# Poisson's ratio from a debonding curve

A round film under equal in-plane tension debonds from its edge inwards, on a rigid substrate. The loose ring is held flat without friction. Linear elasticity then gives the energy release rate $G$ in closed form, drawn here for three isotropic films and divided by its starting value. Modulus, stress and thickness only scale $G$, so they cancel. What still separates the curves is Poisson's ratio $\nu$.

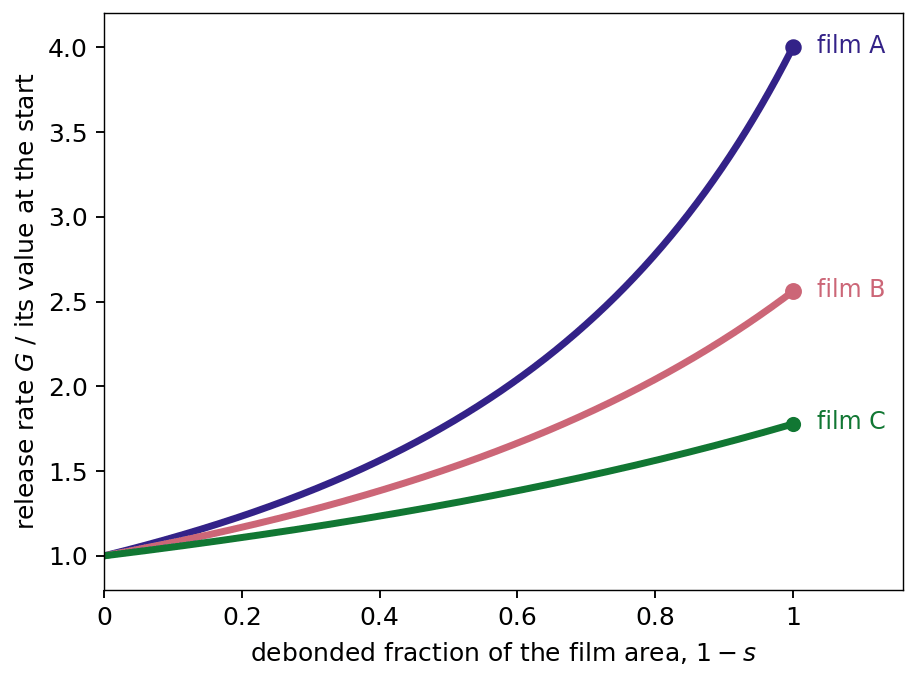

**Relation.** The ring at first keeps part of its elastic energy, then returns it as the bonded island shrinks. With $x$ the debonded fraction and $y$ the plotted ratio, the solution can be written as a straight line:

$$y^{-1/2} = 1-\frac{1-\nu}{2}\,x .$$

One point on a curve is therefore enough:

$$\nu = 1-\frac{2}{x}\left(1-y^{-1/2}\right),\qquad \delta\nu=\frac{\delta y}{x\,y^{3/2}} .$$

**Readings.** Take film B, the salmon curve, with a reading error of $\pm0.03$ in $y$:

| $x$ | $y$ | $\nu$ |
|---|---|---|
| 0.2 | 1.17 | 0.2 ± 0.1 |
| 0.8 | 2.05 | 0.25 ± 0.01 |
| 1 | 2.55 | 0.25 ± 0.01 |

The three agree, but the early one is nearly useless. All curves leave the same point, and at $x=0.2$ the spread between them is only a few times the reading error. Before rounding, the uncertainty falls from 0.12 to 0.013 and then to 0.007.

The last step gains less than a factor of two, and it is the hardest to realise. The end dot is the limit of a vanishing island, whereas the model needs an island much wider than the film is thick. In an experiment, $x=0.8$ would be the sounder place to read.

**The other two films.** At $x=1$ the relation shortens to $\nu=2/\sqrt{y}-1$. The dark blue dot lies level with a labelled tick; that value gives $\nu=0$, a film whose two in-plane directions are elastically uncoupled. The green dot, read to the same $\pm0.03$, gives $\nu=0.50\pm0.01$, the incompressible limit.

That makes film C a boundary. A stable isotropic solid cannot have $\nu$ above ½, so within this model no such film can follow a flatter curve than the green one. Even the least responsive film ends with a release rate larger than its starting value by the factor at which the green curve stops. A normalised curve measured below it would point to a broken assumption, such as friction under the ring, anisotropy or a ring that has buckled, and not to an unusual Poisson's ratio.